\section*{Response of a single-charge threshold step in a FinFET}

\subsection*{Question}

An $n$-channel model FinFET has a rectangular fin of height $H=50$~nm and thickness $T=8$~nm. The gate covers both sidewalls and the top, and the gate length is $L=20$~nm. The uniform gate oxide has thickness $t=2$~nm and an assumed relative permittivity $\varepsilon_r=4$. One electron is trapped in the oxide at distance $x=0.5$~nm from the channel.

The threshold step is $\Delta V_T=V_T(\text{charged})-V_T(\text{neutral})$, taken on the same device. Predict the sign and size of its response to each change below, first by reasoning and then by calculation. Each change starts from the reference device and leaves all other listed parameters fixed.

\begin{enumerate}
\item[(a)] The fin height rises to $H'=60$~nm.
\item[(b)] A thick insulating cap removes the top face from the gated channel. The trap lies in a sidewall oxide.
\item[(c)] The trap lies deeper, at $x'=1$~nm.
\item[(d)] The oxide thickness rises to $t'=3$~nm, with $x$ unchanged.
\item[(e)] A trapped hole replaces the trapped electron.
\end{enumerate}

\subsection*{Solution: the threshold step (4 marks)}

\textbf{Premises.} The gated faces are treated as one unfolded planar strip with a uniform channel, without corner fields. Its width is
\begin{equation}
W=2H+T .
\label{eq:width}
\end{equation}
The trapped charge $Q$ is replaced by a uniform sheet of density $\sigma=Q/(WL)$ at depth $x$. Threshold is defined by a fixed surface potential and a fixed semiconductor charge per area. The oxide field at the channel, $E_s$, is therefore the same with and without the trapped charge.

Let $y$ run from the channel ($y=0$) to the gate ($y=t$), and count the field $E$ positive towards the channel. With $\varepsilon=\varepsilon_r\varepsilon_0$, Gauss's law gives
\begin{equation}
E(y)=
\begin{cases}
E_s, & 0<y<x,\\
E_s-\sigma/\varepsilon, & x<y<t .
\end{cases}
\end{equation}
The gate-to-channel voltage across the oxide is the integral of $E$:
\begin{equation}
V_{\mathrm{ox}}=\int_0^t E\,dy=E_s t-\frac{\sigma(t-x)}{\varepsilon}.
\end{equation}
The first term is the neutral value. With $C_{\mathrm{ox}}=\varepsilon/t$ per area, the step is
\begin{equation}
\Delta V_T=-\frac{Q(t-x)}{\varepsilon WL}
=-\frac{Q}{C_{\mathrm{ox}}WL}\left(1-\frac{x}{t}\right).
\label{eq:step}
\end{equation}
For an electron $Q=-q$, with $q>0$, so the step is positive. The wrapped width is $W=108$~nm, and the reference step is $\Delta V_T=+3.14$~mV.

\subsection*{Solution: prediction by reasoning (5 marks)}

\begin{enumerate}
\item[(a)] \textbf{The step falls.} The same charge is spread over a wider strip, so $|\sigma|$ drops. The top width $T$ does not grow, so $W$ rises by a smaller factor than $H$. The step therefore falls less than a $1/H$ law would give.
\item[(b)] \textbf{The step rises.} The strip loses the width $T$, and $|\sigma|$ grows.
\item[(c)] \textbf{The step falls.} The sheet alters the field between itself and the gate, and this distance shrinks.
\item[(d)] \textbf{The step rises.} The whole added thickness lies between sheet and gate. The distance $t-x$ grows by a larger factor than $t$, so the rise is more than proportional to $t$.
\item[(e)] \textbf{The sign reverses.} The charge changes from $-q$ to $+q$ at the same place, so the magnitude stays and the threshold is lowered.
\end{enumerate}

\subsection*{Solution: calculation (5 marks)}

Dividing the changed step by the reference step in \eqref{eq:step} gives
\begin{equation}
r_a=\frac{2H+T}{2H'+T},\quad
r_b=\frac{2H+T}{2H},\quad
r_c=\frac{t-x'}{t-x},\quad
r_d=\frac{t'-x}{t-x},\quad
r_e=-1 .
\end{equation}
The two comparisons made by reasoning follow from
\begin{equation}
r_a-\frac{H}{H'}=\frac{T(H'-H)}{H'(2H'+T)}>0,
\qquad
r_d-\frac{t'}{t}=\frac{x(t'-t)}{t(t-x)}>0 .
\end{equation}

The responses below are differences from the reference step, taken before rounding.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & New step (mV) & Response (mV) & Response (\%)\\
\hline
(a) taller fin & $+2.65$ & $-0.49$ & $-15.6$\\
(b) no top gate & $+3.39$ & $+0.25$ & $+8.0$\\
(c) deeper trap & $+2.09$ & $-1.05$ & $-33.3$\\
(d) thicker oxide & $+5.24$ & $+2.09$ & $+66.7$\\
(e) trapped hole & $-3.14$ & $-6.28$ & $-200.0$\\
\hline
\end{tabular}
\end{center}

All five signs agree with the predictions. Changes (c) and (d) are also linked by their slopes. For the trapped electron,
\begin{equation}
\frac{\partial\Delta V_T}{\partial t}
=-\frac{\partial\Delta V_T}{\partial x}
=\frac{q}{\varepsilon WL},
\end{equation}
which is $2.09$~mV per nm in the reference device. Moving the trap away from the channel and thickening the oxide by the same distance thus leaves the step unchanged, because $t-x$ is unchanged.

Two parallel falling lines meet the level of the reference step at different trap depths, $x=0.5$~nm for the oxide of 2~nm and $x=1.5$~nm for that of 3~nm. The lines show $\Delta V_T$ for one trapped electron against $x$, with $H=50$~nm, $T=8$~nm, $L=20$~nm and $\varepsilon_r=4$ held fixed.

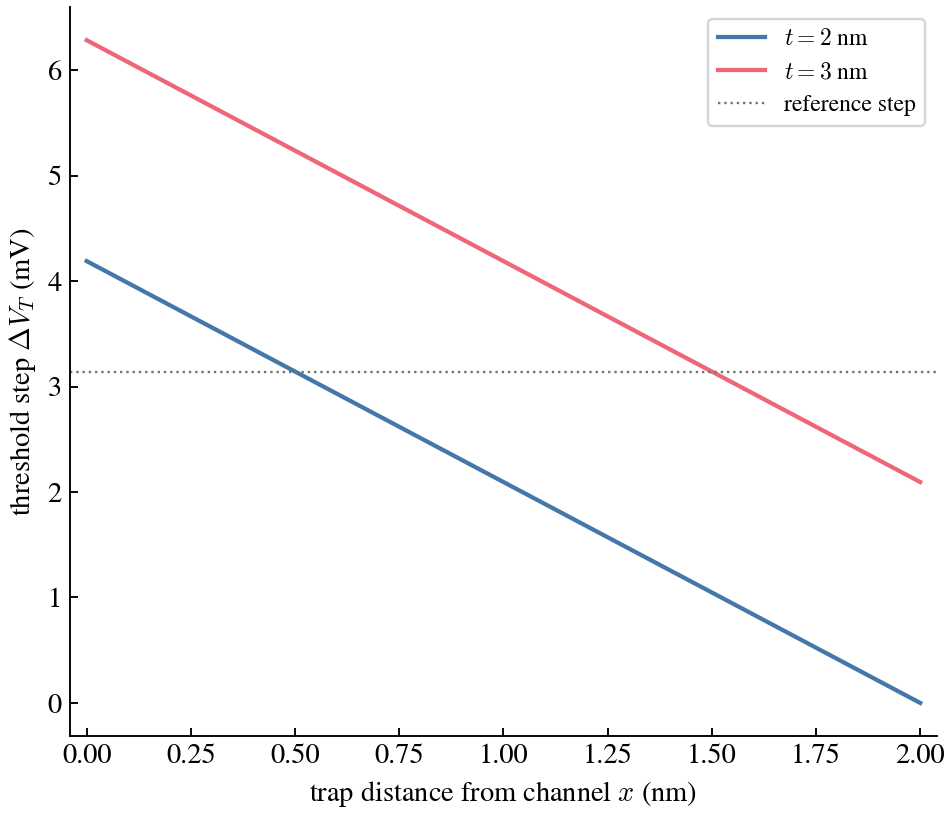

